# How fast does the ground-state density of a molecule decay far away?

**Question.** I want to check the tail of a density before I invert the Kohn–Sham equations. I have seen the form $r^{2b}e^{-2kr}$, with $k$ fixed by the ionisation energy. How does it follow from the many-electron Schrödinger equation, where does the power $b$ come from, and what are the numbers for H$_2$ with fixed nuclei?

## Answer

Let $N$ be the number of electrons, $Z$ the total nuclear charge and $I$ the lowest ionisation energy with a nonzero Dyson amplitude. In atomic units the spherical average $\bar n(r)$ of the density obeys

$$\bar n(r)\to C\,r^{2b}e^{-2kr},\qquad k=\sqrt{2I},\qquad b=\frac{Z-N+1}{k}-1 .$$

The average is taken over directions about an origin near the nuclei, because in a molecule the prefactor depends on direction.

### Premises

1. The nuclei are fixed, the Hamiltonian is the nonrelativistic Coulomb one, and $\Psi$ is its normalised ground state with energy $E$.
2. $I>0$ belongs to a bound ion level of finite degeneracy, whose states decay exponentially. All other ion states with nonzero amplitude lie at least $\Delta>0$ higher.
3. Outside a large sphere, $\Psi$ as a function of one electron's position $\mathbf r$, with values in the space of the other coordinates, is twice continuously differentiable. Its norm tends to zero as $r\to\infty$.
4. The limit $C$ found in step 4 is not zero.

Below, $c,c_1,c_2,\dots$ are positive constants, and $c$ may be enlarged a finite number of times.

### Step 1: the coupled Dyson equations

Split off one electron:

$$H_N=H_{N-1}-\tfrac12\nabla^2+v(\mathbf r)+W,\qquad W=\sum_{i=1}^{N-1}\frac1{|\mathbf r-\mathbf r_i|}.$$

Let $H_{N-1}\Phi_j=E_j\Phi_j$ and $I_j=E_j-E$. The Dyson amplitudes are $f_j(\mathbf r,\sigma)=\sqrt N\,\langle\Phi_j|\Psi(\cdot,\mathbf r\sigma)\rangle$. Projecting $H_N\Psi=E\Psi$ on $\Phi_j$ gives

$$\left(-\tfrac12\nabla^2+v+I_j\right)f_j+\sum_i\langle\Phi_j|W|\Phi_i\rangle f_i=0 .$$

Sums over ion states include the continuum. Completeness of the $\Phi_j$ gives $n=\sum_{j\sigma}|f_j|^2$.

Collect the amplitudes with $I_j=I$, for both spins, in a finite vector $f(\mathbf r)$. Collect the rest in $g(\mathbf r)=\sum_{I_j\ne I}f_j\Phi_j$, with norm $u=\|g\|$. Ion states with zero amplitude drop out. Hence

$$n=|f|^2+u^2 .$$

### Step 2: the equations at large distance

For an ion electron at $\mathbf s$, the triangle inequality gives

$$\left|\frac1{|\mathbf r-\mathbf s|}-\frac1r\right|\le\frac{s}{r|\mathbf r-\mathbf s|}\le\frac{2s}{r^2}\qquad (s<r/2).$$

The region $s>r/2$ contributes an exponentially small norm, since the threshold ion states decay exponentially and $|\mathbf r-\mathbf s|^{-2}$ is locally integrable. So, for each normalised threshold state $\Phi$,

$$\left\|\left(W-\frac{N-1}r\right)\Phi\right\|\le\frac c{r^2}.$$

The term $(N-1)/r$ does not couple orthogonal ion states. The coupling between $f$ and $g$ is therefore at most of order $r^{-2}$. Also $v=-Z/r+O(r^{-2})$. With $q=Z-N+1$,

$$-\tfrac12\nabla^2f+\left(I-\frac qr\right)f=s_f,\qquad |s_f|\le\frac c{r^2}(|f|+u). \tag{1}$$

Put $a=|f|$. Where $a>0$, differentiating $a^2$ twice and using $|\nabla a|\le\|\nabla f\|$ gives $a\nabla^2a\ge\mathrm{Re}\,f^\dagger\nabla^2f$. The same argument holds for $u$ and $g$. For $g$, use $W\ge0$ and $\langle g|H_{N-1}-E|g\rangle\ge(I+\Delta)u^2$. Then

$$-\tfrac12\nabla^2a+\left(I-\frac qr-\frac c{r^2}\right)a\le\frac{c\,u}{r^2}, \tag{2}$$

$$-\tfrac12\nabla^2u+\left(I+\Delta-\frac Zr-\frac c{r^2}\right)u\le\frac{c\,a}{r^2}. \tag{3}$$

### Step 3: an upper bound, and the power $b$

Let $y=r^be^{-kr}$. Differentiation gives

$$-\tfrac12\nabla^2y+\left(I-\frac qr\right)y=\left[\frac{k(b+1)-q}{r}-\frac{b(b+1)}{2r^2}\right]y .$$

The $1/r$ term vanishes for $b=q/k-1$, which is used from here on. Take the comparison functions $A=(1-r^{-1/2})y$ and $U=y/r$. They satisfy

$$-\tfrac12\nabla^2A+\left(I-\frac qr\right)A=\left[\frac{k}{2r^{3/2}}-\frac{b(b+1)}{2r^2}+\frac{b^2-\frac14}{2r^{5/2}}\right]y,$$

$$-\tfrac12\nabla^2U+(I+\Delta)U=\left[\Delta+\frac{kb}r-\frac{b(b-1)}{2r^2}\right]U .$$

For large $r$ the first right side exceeds $c(A+U)/r^2$, because $r^{-3/2}$ dominates $r^{-2}$. In the second, subtracting $(Z/r+c/r^2)U$ leaves more than $cA/r^2$, because $\Delta\,y/r$ dominates $y/r^2$. Thus $A$ and $U$ satisfy (2) and (3) with the inequality signs reversed.

Choose $R$ so large that this holds for $r\ge R$ and that $I-q/r$ and $I+\Delta-Z/r$ both exceed $2c/r^2$ there. Choose $M$ so that $a\le MA$ and $u\le MU$ at $r=R$. Both bounds then hold for all $r\ge R$, as follows.

Suppose one fails. The differences $a-MA$ and $u-MU$ tend to zero at infinity and are not positive at $R$, so the larger of the two has a positive maximum $m$ at some point.

- If $a-MA=m$ there, its Laplacian is not positive. Subtracting the two inequalities gives $(I-q/r-c/r^2)\,m\le cm/r^2$, which contradicts the choice of $R$.
- If $u-MU=m$ there, the same argument with $I+\Delta-Z/r$ gives a contradiction.

Hence

$$|f|\le My,\qquad u\le My/r. \tag{4}$$

The excited channels add to the density at most a fraction of order $r^{-2}$ of $y^2$.

### Step 4: the prefactor converges

Write $f=yh$ and $z=ry$. By (4), $h$ is bounded. Let $\Lambda\ge0$ be minus the Laplacian on the unit sphere. Multiplying (1) by $-2rz$ and inserting $rf=zh$ gives, with primes for $\partial_r$,

$$(z^2h')'=\frac{z^2}{r^2}\left[\Lambda h-b(b+1)h\right]-2zr\,s_f .$$

By (1) and (4), the last term is bounded by a constant times $z^2/r^2$.

Let $\langle\cdot\rangle$ be the average over directions and $\mu(r)=\langle|h|^2\rangle$. Then

$$(z^2\mu')'=2z^2\langle|h'|^2\rangle+2\,\mathrm{Re}\langle h^\dagger(z^2h')'\rangle\ge-c_1\frac{z^2}{r^2},$$

since $\langle|h'|^2\rangle$ and $\langle h^\dagger\Lambda h\rangle$ are not negative.

To integrate this up to infinity, the boundary term must vanish. Put $S=z^2\mu$, so that $z^2\mu'=S'-2(z'/z)S$. By (4), $S\to0$. The mean value theorem on the intervals $[m,m+1]$ supplies points $r_m\to\infty$ with $S'(r_m)\to0$. As $z'/z$ is bounded at large $r$, $z^2\mu'\to0$ along these points. Integrating from $r$ to $r_m$ and letting $m\to\infty$,

$$z^2\mu'(r)\le c_1\int_r^\infty\frac{z(t)^2}{t^2}\,dt\le\frac{c_1}{r^2}\int_r^\infty z(t)^2\,dt\le\frac{c_1}{k}\frac{z(r)^2}{r^2}.$$

The last inequality holds once $2(b+1)/r\le k$, because then $(z^2)'\le-kz^2$. So $\mu'\le c_2/r^2$, and $\mu+c_2/r$ does not increase. It is bounded below by zero, so $\mu$ has a finite limit $C\ge0$. With (4),

$$\bar n(r)=y^2\left[\mu(r)+O(r^{-2})\right]\quad\Longrightarrow\quad \boxed{\frac{\bar n(r)}{r^{2b}e^{-2kr}}\to C}$$

Premise 4 makes $C$ positive, so this is the leading form of the averaged density.

### Check: one electron, one off-centre proton

Put a proton at distance $d$ from the origin. Here $I=1/2$ and $q=1$, so $k=1$ and $b=0$. The density is $e^{-2\rho}/\pi$, with $\rho$ the distance from the proton. At angle $\theta$ to the proton's direction, $\rho\to r-d\cos\theta$, so the prefactor is $e^{2d\cos\theta}/\pi$. Averaging with $\rho=r+x$ gives

$$\bar n(r)=\frac{e^{-2r}}{2\pi d}\int_{-d}^{d}\left(1+\frac xr\right)e^{-2x}dx\;\to\;\frac{\sinh 2d}{2\pi d}\,e^{-2r},$$

which has the stated $k$ and $b$, and a constant prefactor.

The curves all rise towards 1 with distance, and more slowly the farther the proton lies from the origin. They show $\bar n(r)$ divided by its leading form $\sinh(2d)\,e^{-2r}/(2\pi d)$, with $d$ fixed at 0.5, 1 and 2 bohr. For $d=2$ bohr the ratio is still only 0.85 at $r=10$ bohr.

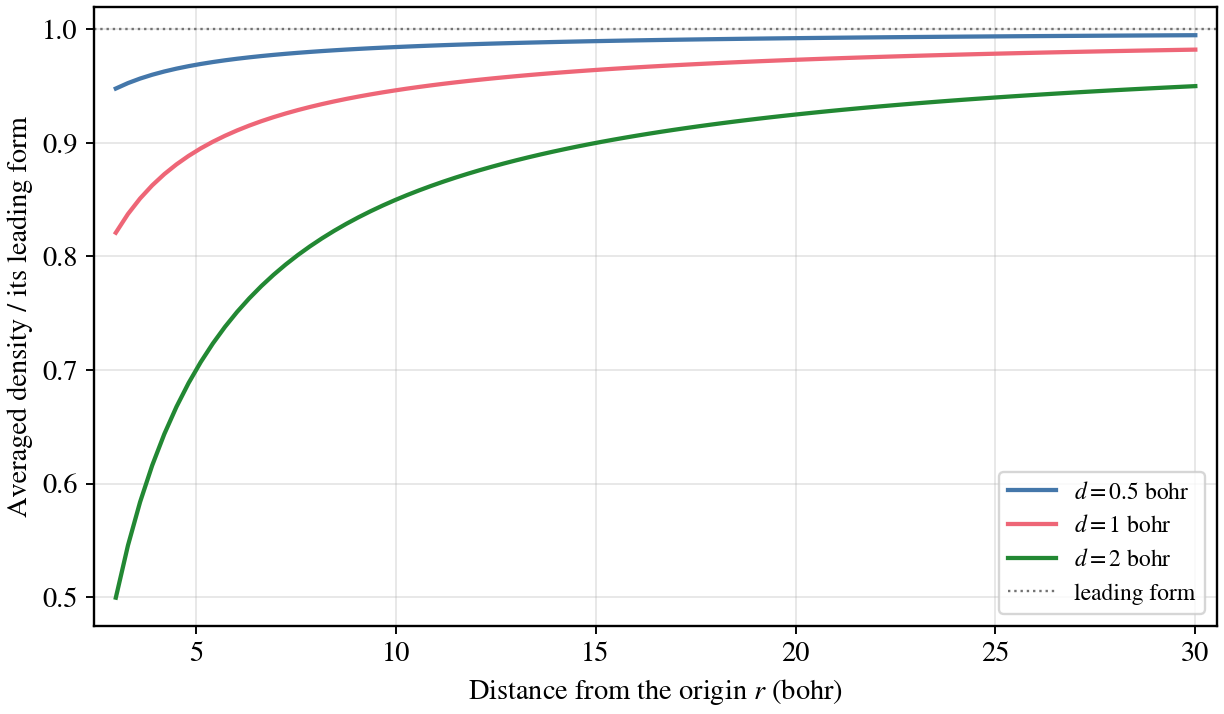

### Numbers for H$_2$ at fixed nuclei

Take $Z=N=2$ and an assumed vertical ionisation energy of 16.4 eV, so the numbers below are those of this model. The spatial ground states of the molecule and of its one-electron ion can be chosen positive. Their Dyson amplitude is therefore nonzero, and $I$ is the lowest ionisation energy. In atomic units:

| Quantity | Value |
|---|---|
| $I$ | 0.6027 |
| $k=\sqrt{2I}$ | 1.098 |
| $b=1/k-1$ | −0.0892 |
| $2b$, power of $r$ in the density | −0.178 |

The exponential factor of the density falls by $1/e$ over $1/(2k)$, which is 0.241 Å. From $r=$ 8 to $r=$ 10 bohr the exponential changes by a factor 0.0124 and the power by a factor 0.961. Together, the leading form of $\bar n$ falls to 0.0119 of its value.